# How the Raman shift of a nitrogen-like liquid responds to a change

Dear colleague,

Suppose you have measured the fundamental Raman line of a homonuclear diatomic in the gas and in the liquid. Now one thing is changed: the isotope, the permittivity, the pressure of the neighbours on the bond, or an applied field. Which way does the gas-to-liquid shift move, and how far? One formula, with a model for the surroundings, answers both questions.

I use a model molecule with nitrogen's masses, two atoms of 14 amu each. All its other parameters are assumed, so the numerical results belong to the model. A positive shift means a higher wavenumber in the liquid. Rotation is left out.

## The formula

Let $x=(r-r_e)/r_e$, and let the free molecule have the potential, expanded about its minimum,

$$V=a_0x^2(1+a_1x),\qquad a_0=\frac{hc\,\omega_e^2}{4B_e},$$

with $\omega_e$ and $B_e$ in wavenumbers. The surroundings add an energy $U(x)$, which is zero in the gas. Primes denote derivatives with respect to $x$ at $x=0$. I work to first order in $U$ and to leading order in $B_e/\omega_e$.

In a harmonic state the mean potential energy is half the total, so $a_0\langle x^2\rangle=\tfrac12hc\,\omega_e(v+\tfrac12)$ and

$$\langle x^2\rangle_v=\frac{2B_e}{\omega_e}\left(v+\tfrac12\right).$$

The mean force vanishes in a stationary state. Hence $2a_0\langle x\rangle+3a_0a_1\langle x^2\rangle=0$, or

$$\langle x\rangle_v=-\frac{3a_1B_e}{\omega_e}\left(v+\tfrac12\right).$$

Insert both means into $U(0)+U'\langle x\rangle+\tfrac12U''\langle x^2\rangle$. The constant $U(0)$ cancels between levels, and the shift of the transition $0\to v$ is

$$\Delta\tilde\nu_{0v}=v\,\frac{B_e}{\omega_e}\,\frac{U''-3a_1U'}{hc}.$$

This is Buckingham's formula. The term in $U''$ is a change of force constant. The term in $U'$ is a steady push on an anharmonic bond: for $a_1<0$, a push that shortens the bond ($U'>0$) raises the wavenumber.

I assume $\omega_e=$ 2400 cm⁻¹, $r_e=$ 1.1 Å and $a_1=$ −2.7. The masses and $r_e$ give $B_e=$ 1.99 cm⁻¹, and so $B_e/\omega_e=$ 8.29 × 10⁻⁴.

## What the liquid does to a molecule without a dipole

Place the molecule at the centre of a spherical cavity of radius $a$ in a continuum of relative permittivity $\varepsilon$. For a dipole $\mu$ at the centre, continuity of the potential and of the normal displacement at the wall gives the Onsager reaction field

$$R=f\mu,\qquad f=\frac{2(\varepsilon-1)}{(2\varepsilon+1)\,4\pi\varepsilon_0a^3}.$$

The mean dipole of our molecule is zero by inversion symmetry, but its quantum fluctuations are not. Model them as an isotropic oscillator with polarisability $\alpha$ and frequency $\omega_0$, and let the reaction field be an oscillator of frequency $\omega_s$. For each Cartesian component the potential energy is

$$\frac{\mu^2}{2\alpha}+\frac{R^2}{2f}-\mu R.$$

The two normal frequencies add up to

$$\Omega_++\Omega_-=\sqrt{(\omega_0+\omega_s)^2-2\omega_0\omega_s\left(1-\sqrt{1-\alpha f}\right)}.$$

To first order in $\alpha f$, the change in zero-point energy of all three components is

$$U_d(x)=-\frac34\,\alpha(x)f\,\frac{\hbar\omega_0\omega_s}{\omega_0+\omega_s}.$$

So the factor $(\varepsilon-1)/(2\varepsilon+1)$ appears even without a permanent dipole. I take $\omega_0$, $\omega_s$ and $a$ to be independent of $x$, and let both electronic oscillators follow the vibration adiabatically.

The neighbours also resist a longer bond. I describe this by a contact energy $U_c=w\,e^{\kappa x}$ with $w,\kappa>0$.

The assumed parameters are:

- polarisability volume $\alpha/4\pi\varepsilon_0=$ 1.8 Å³, with $\alpha'/\alpha=$ 1.1 and $\alpha''/\alpha=$ 0.5;
- $\hbar\omega_0=$ 15 eV and $\hbar\omega_s=$ 15 eV;
- $a=$ 3 Å and $\varepsilon=$ 1.45;
- $w=$ 25 meV and $\kappa=$ 2.

Since $U_d$ is negative and $\alpha',\alpha''$ are positive, the fluctuation part is a red shift, −5.45 cm⁻¹. The contact part is a blue shift, 3.38 cm⁻¹. Their sum is the reference shift of the fundamental, −2.07 cm⁻¹.

## Five changes, first by reasoning

**Heavier isotope.** Replace both atoms by atoms of 15 amu. In the Born–Oppenheimer approximation $V$ and $U$ stay the same. Since $B_e\propto m^{-1}$ and $\omega_e\propto m^{-1/2}$, the shift scales as $m^{-1/2}$. The red shift shrinks slightly, while the ratio

$$\frac{\Delta\tilde\nu_{01}}{\omega_e}=\frac{U''-3a_1U'}{4a_0}$$

does not change at all.

**First overtone.** Observe $0\to2$ instead of $0\to1$. The formula is linear in $v$, so the shift doubles. The hot band $1\to2$ has the same shift as the fundamental.

**Higher permittivity.** Raise $\varepsilon$ to 1.6 at fixed cavity radius, contact energy and $\omega_s$. The function $(\varepsilon-1)/(2\varepsilon+1)$ has the positive slope $3/(2\varepsilon+1)^2$, so the red part grows. The blue part stays. The net shift is the smaller difference of the two, and therefore grows by a larger factor than the red part does.

**Slower solvent electrons.** Lower $\hbar\omega_s$ to 10 eV at the same permittivity. The reaction field then keeps up less well with the fluctuating dipole. The factor $\omega_s/(\omega_0+\omega_s)$ falls, and the red shift weakens. Equal permittivities therefore do not imply equal shifts.

**Harder contact.** Raise $w$ to 50 meV and leave the rest alone. The blue part is proportional to $w$, so it doubles. The net shift moves to the blue, and its sign changes if $w$ passes the value at which the two parts cancel.

## The same changes by calculation

| Condition | Fluctuation part / cm⁻¹ | Contact part / cm⁻¹ | Net shift / cm⁻¹ |
|---|---:|---:|---:|
| Reference | −5.45 | 3.38 | −2.07 |
| Heavier isotope | −5.26 | 3.26 | −2.00 |
| First overtone | −10.9 | 6.76 | −4.14 |
| Higher permittivity | −6.74 | 3.38 | −3.37 |
| Slower solvent electrons | −4.36 | 3.38 | −0.980 |
| Harder contact | −5.45 | 6.76 | 1.31 |

The higher permittivity multiplies the red part by 1.24 and the net shift by 1.63. The contact energy at which the net shift vanishes is 40.3 meV. The harder contact lies above it, which is why the last row is positive.

At what permittivity does the liquid shift turn from blue to red? The plot shows the net shift of the fundamental against $\varepsilon$ at fixed $a=$ 3 Å and $\hbar\omega_0=$ 15 eV, for the reference values $w=$ 25 meV and $\hbar\omega_s=$ 15 eV, and with either $w$ raised to 50 meV or $\hbar\omega_s$ lowered to 10 eV. The reference curve crosses zero at $\varepsilon=$ 1.25, and both changes move the crossing to a higher permittivity: slower solvent electrons to 1.33, the harder contact to 1.60.

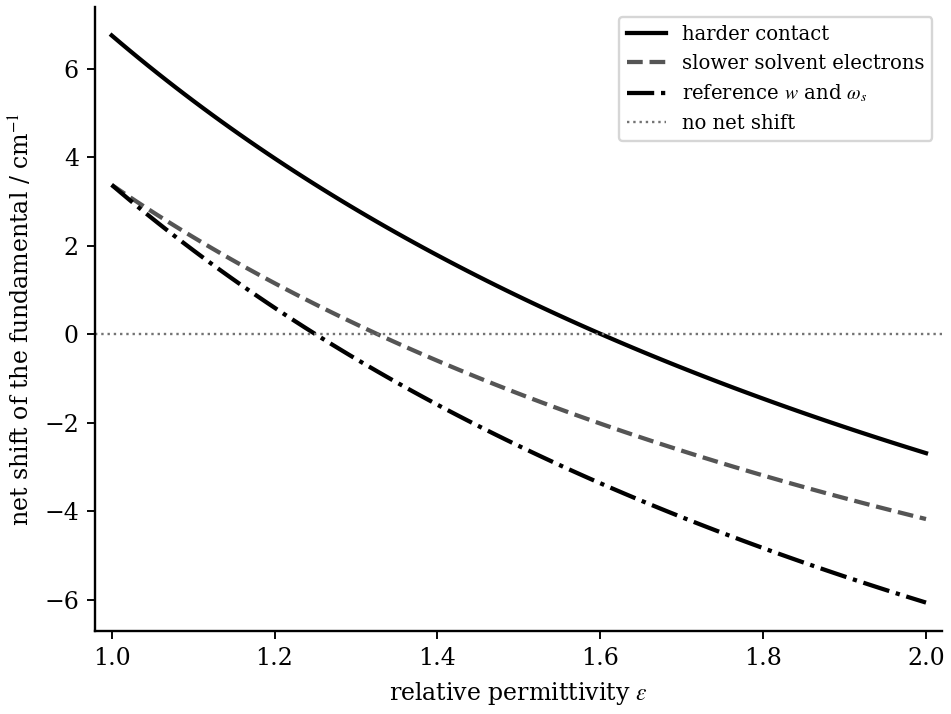

## An applied field

Now return to the gas and apply a static field $F$ at the molecule. For a dipole component $\mu(x)$ along the field, at fixed orientation, $U=-\mu F$ gives the Stark tuning rate

$$\frac{d\tilde\nu_{01}}{dF}=-\frac{B_e}{\omega_e}\,\frac{\mu''-3a_1\mu'}{hc}.$$

For our molecule $\mu(x)=0$ at every bond length, and the linear effect vanishes. What remains is $U=-\tfrac12\alpha F^2$, with

$$\Delta\tilde\nu_{01}=-\frac{B_e}{\omega_e}\,\frac{F^2}{2hc}\left(\alpha''-3a_1\alpha'\right).$$

You can predict three things from this: the shift is red, it does not change when the field is reversed, and it quadruples when the field is doubled. At 1 V/nm it is −0.0393 cm⁻¹, less than a tenth of the reference liquid shift in magnitude.

## What changes if the molecule becomes polar

Keep $V$ and break the inversion symmetry with an assumed dipole function $\mu=\mu_e+\mu'x$, where $\mu_e=$ 0.5 D and $\mu'=$ 3 D. With $a_1<0$ and $\mu'>0$, a field along the dipole lengthens the bond and lowers the wavenumber. The tuning rate is −3.38 cm⁻¹ per V/nm, and reversing the field reverses this linear part of the shift.

In a solvent the molecule supplies its own field through $R=f\mu$. Two limits follow, both to first order in $f$ and for the electrostatic part of the shift.

*Frozen solvent.* The polarisation keeps its ground-state value during the vibration. Then $U=-\mu(x)f\mu_e$ to leading order, apart from a constant, and the shift is the tuning rate times the reaction field:

$$\Delta\tilde\nu_{\rm frozen}=\frac{B_e}{\omega_e}\,\frac{3a_1f\mu_e\mu'}{hc}.$$

*Following solvent.* The polarisation adjusts at every $x$. Building it up costs half of the interaction energy, so $U=-\tfrac12f\mu(x)^2$ and

$$\Delta\tilde\nu_{\rm following}=-\frac{B_e}{\omega_e}\,\frac{f\left(\mu'^2-3a_1\mu_e\mu'\right)}{hc}.$$

Both limits carry the Kirkwood–Bauer–Magat factor $(\varepsilon-1)/(2\varepsilon+1)$ when $a$ is fixed. Two more predictions can be made before calculating. Freezing the solvent removes the term $-f\mu'^2$ from $U''$, so it makes the shift less red. And since the factor equals $1/5$ at $\varepsilon=2$ and tends to $1/2$ at large $\varepsilon$, no increase of permittivity from $\varepsilon=2$ can enlarge the shift more than $5/2$ times.

| Permittivity | Frozen / cm⁻¹ | Following / cm⁻¹ |
|---:|---:|---:|
| 2 | −0.751 | −1.31 |
| 10 | −1.61 | −2.80 |

From the first row to the second, both shifts grow by the factor 2.14, within the bound. For the polar molecule, then, a plot of the electrostatic shift against $(\varepsilon-1)/(2\varepsilon+1)$ at fixed $a$ is a straight line through the origin in either limit. For the nonpolar molecule at fixed $\omega_s$, $a$ and $w$, the line is also straight, but its intercept is the blue shift from contact.